\section*{Model and conventions}

I want the part of the Li$^+$ $2\,{}^3P_J$ intervals that comes from the spin-orbit couplings, including the electron's anomalous moment to first order. I use atomic units with $c=1/\alpha$, a fixed nucleus of charge $Z=3$, $g=2(1+a_e)$ with $a_e=\alpha/2\pi$, and $\mathbf r=\mathbf r_1-\mathbf r_2$. All couplings act in first order within the triplet.

The intervals are $\nu_{01}=E_1-E_0$ and $\nu_{12}=E_2-E_1$. A spin-orbit energy $\lambda\,\mathbf L\cdot\mathbf S$ gives $-2\lambda,-\lambda,\lambda$ for $J=0,1,2$. The spin-spin coupling is of rank two and gives levels in the ratio $10:-5:1$. It therefore cancels in
\begin{equation}
\lambda=\frac{2\nu_{01}+5\nu_{12}}{12}.
\end{equation}

For the orbital part I assume an antisymmetrised product $1s\,2p$ of hydrogenic functions, with charge $Z$ for $1s$ and an assumed charge $Z_p=$ 2 for $2p$. The numbers below belong to this model.

\section*{WRONG ATTEMPT: one factor for every spin-orbit term}

For a hydrogenic $2P$ level the coupling is $\tfrac12\alpha^2(1+2a_e)Z\,\mathbf s\cdot\mathbf l/r^3$. With $\langle r^{-3}\rangle=Z^3/24$ and a difference of $3/2$ in $\mathbf s\cdot\mathbf l$, the splitting is
\begin{equation}
\Delta E=\frac{\alpha^2Z^4}{32}\left(1+\frac{\alpha}{\pi}\right),
\end{equation}
which is $m(Z\alpha)^4(1+\alpha/\pi)/32$ in units with $\hbar=c=1$. This much is sound. I then carry the same factor over to the whole spin-orbit coupling of electron 1:
\begin{equation}
h_1^{\rm wrong}=\frac{\alpha^2}{2}(1+2a_e)\,\mathbf s_1\cdot\left[\frac{Z\,\mathbf r_1\times\mathbf p_1}{r_1^3}-\frac{\mathbf r\times\mathbf p_1}{r^3}+\frac{2\,\mathbf r\times\mathbf p_2}{r^3}\right].
\label{wrong}
\end{equation}

Electron 2 follows by exchanging the labels. In the triplet each $\mathbf s_i$ acts as $\mathbf S/2$, so both electron-electron terms contain the same orbital vector, and I define $\Gamma$ by
\begin{equation}
\left\langle\frac{\mathbf r\times(\mathbf p_1-\mathbf p_2)}{r^3}\right\rangle=\Gamma\,\mathbf L .
\end{equation}
With $\langle r^{-3}\rangle_{2p}=Z_p^3/24$ the attempt gives
\begin{equation}
\lambda_{\rm wrong}=\frac{\alpha^2}{4}(1+2a_e)\left[\frac{ZZ_p^3}{24}-3\Gamma\right].
\end{equation}
Using the value of $\Gamma$ worked out below, I get $\lambda_{\rm wrong}/h=$ -11.746 GHz. This answer is wrong.

\section*{The symptom}

I let both electrons move with the same velocity, $\mathbf p_1=\mathbf p_2=\mathbf p$, and look at the electron-electron part of \eqref{wrong}. It becomes
\begin{equation}
\frac{\alpha^2}{2}(1+2a_e)\,\frac{\mathbf s_1\cdot\mathbf r\times\mathbf p}{r^3}.
\end{equation}
In the frame that moves with the pair, electron 2 is at rest and its charge makes no magnetic field. Apart from the spin-spin coupling, which is not part of \eqref{wrong}, the moment of electron 1 then has nothing of electron 2 to couple to, and what remains is the Thomas precession, which does not contain $g$. So $a_e$ must drop out here, yet it survives.

\section*{The faulty line}

The fault is in \eqref{wrong}: the common factor also multiplies the last term, the spin-other-orbit coupling. To find the factor of each term I go back to an electron of charge $-1$ and velocity $\mathbf v_1$ in fields $\mathbf E$ and $\mathbf B$. To leading order in $\alpha$ its rest-frame magnetic field is $\mathbf B-\alpha\mathbf v_1\times\mathbf E$, its moment is $-\tfrac12g\alpha\,\mathbf s_1$, and its acceleration $-\mathbf E$ produces the Thomas frequency $\tfrac12\alpha^2\mathbf v_1\times\mathbf E$. Together,
\begin{equation}
h_1=\frac{g\alpha}{2}\,\mathbf s_1\cdot\mathbf B-\frac{(g-1)\alpha^2}{2}\,\mathbf s_1\cdot\mathbf v_1\times\mathbf E .
\label{spin}
\end{equation}
The electric term has $g-1=1+2a_e$, because the Thomas term subtracts one unit from $g$. The magnetic term has no Thomas part and keeps $g/2=1+a_e$.

\section*{Mended derivation}

The fields at electron 1 are
\begin{equation}
\mathbf E=\frac{Z\mathbf r_1}{r_1^3}-\frac{\mathbf r}{r^3},\qquad
\mathbf B=\alpha\,\frac{\mathbf r\times\mathbf p_2}{r^3},
\end{equation}
with $\mathbf v_i=\mathbf p_i$ at this order. Inserting them in \eqref{spin} gives
\begin{equation}
h_1=\alpha^2\,\mathbf s_1\cdot\left[\frac{1+2a_e}{2}\left(\frac{Z\,\mathbf r_1\times\mathbf p_1}{r_1^3}-\frac{\mathbf r\times\mathbf p_1}{r^3}\right)+(1+a_e)\frac{\mathbf r\times\mathbf p_2}{r^3}\right].
\end{equation}
For equal velocities the electron-electron coefficient is now $-\tfrac12(1+2a_e)+(1+a_e)=\tfrac12$, and the symptom is gone. The spin-spin coupling joins two moments and takes $(1+a_e)^2$; it has already cancelled in $\lambda$.

Adding electron 2 and projecting on the triplet as before, I find
\begin{equation}
\lambda=\frac{\alpha^2}{4}\left[(1+2a_e)\frac{ZZ_p^3}{24}-(3+4a_e)\Gamma\right].
\label{right}
\end{equation}

For $\Gamma$ I take $M_L=1$ and write $\varphi_s=s(r)$, $\varphi_p=f(r)(x+iy)$, with
\begin{equation}
s=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad f=\frac{Z_p^{5/2}}{8\sqrt\pi}\,e^{-Z_pr/2}.
\end{equation}
Then $\Gamma=D-X$, with a direct part $D$ and an exchange part $X$. In $D$ the term with the momentum of the $1s$ electron vanishes, since that orbital is real and the operator is Hermitian and imaginary. The other term contains the $1s$ charge $Q(r)=1-e^{-2Zr}(1+2Zr+2Z^2r^2)$ inside radius $r$. With $q=Z_p+2Z$,
\begin{equation}
D=\left\langle\frac{Q}{r^3}\right\rangle_{2p}=\frac{Z_p^3}{24}\left[1-\frac{Z_p^2(q^2+4Zq+12Z^2)}{q^4}\right].
\end{equation}

For $X$ I use $\mathbf r/r^3=-\nabla_1(1/r)$ and the potential $w(r)(x-iy)$ of the transition density $\varphi_p^*\varphi_s$, where
\begin{equation}
r^3w=\frac{4\pi}{3}\left[\int_0^r sf\,u^4\,du+r^3\int_r^\infty sf\,u\,du\right].
\end{equation}
The terms in $\mathbf p_1$ and $\mathbf p_2$ contribute equally. After the angular integration and one integration by parts, with $\kappa=Z+Z_p/2$,
\begin{equation}
X=\frac{16\pi}{3}\int_0^\infty s'f\,r^3w\,dr=-\frac{5Z^4Z_p^5}{24\,\kappa^6}.
\end{equation}

The model values are $D=$ 0.246, $X=$ −0.132 and $\Gamma=$ 0.378. Equation \eqref{right} then gives $\lambda/h=$ -11.669 GHz.

\section*{Size of the error in Li$^+$}

Subtracting the two results leaves
\begin{equation}
\delta\lambda=\lambda_{\rm wrong}-\lambda=-\frac{\alpha^2a_e}{2}\,\Gamma .
\end{equation}
In the model $\delta\lambda/h=$ −76.9 MHz. The spin-spin energy is the same in both versions, so the slip shifts the intervals themselves as follows:

\begin{itemize}
\item $\nu_{01}$ by $\delta\lambda$, which is −76.9 MHz;
\item $\nu_{12}$ by $2\delta\lambda$, which is −154 MHz.
\end{itemize}

The slip also reverses the sign of the anomalous-moment contribution to $\lambda$. The correct contribution, $\tfrac12\alpha^2a_e(ZZ_p^3/24-2\Gamma)$, is 49.7 MHz in frequency units; the wrong one, with $3\Gamma$ in place of $2\Gamma$, is −27.2 MHz.

The anomalous-moment contribution to $\lambda/h$ is plotted against the assumed charge $Z_p$ of the $2p$ orbital, with the nuclear charge fixed at $Z=$ 3. The correct contribution stays positive and the wrong one negative over the whole range shown, so the reversed sign does not hinge on the choice $Z_p=$ 2.

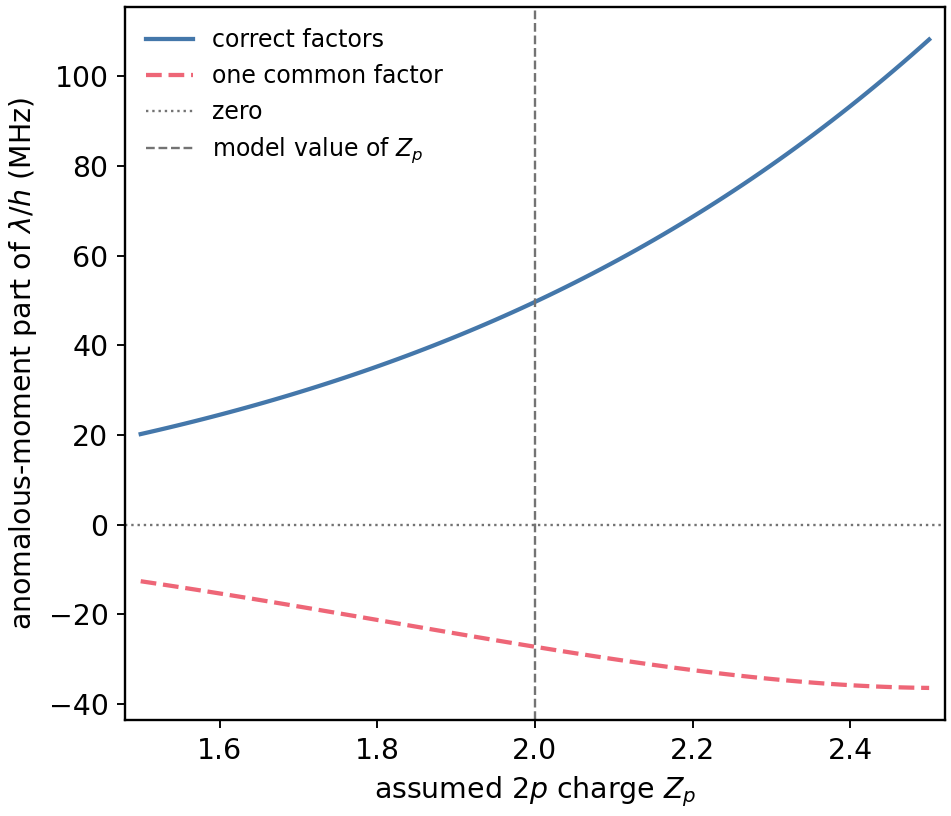

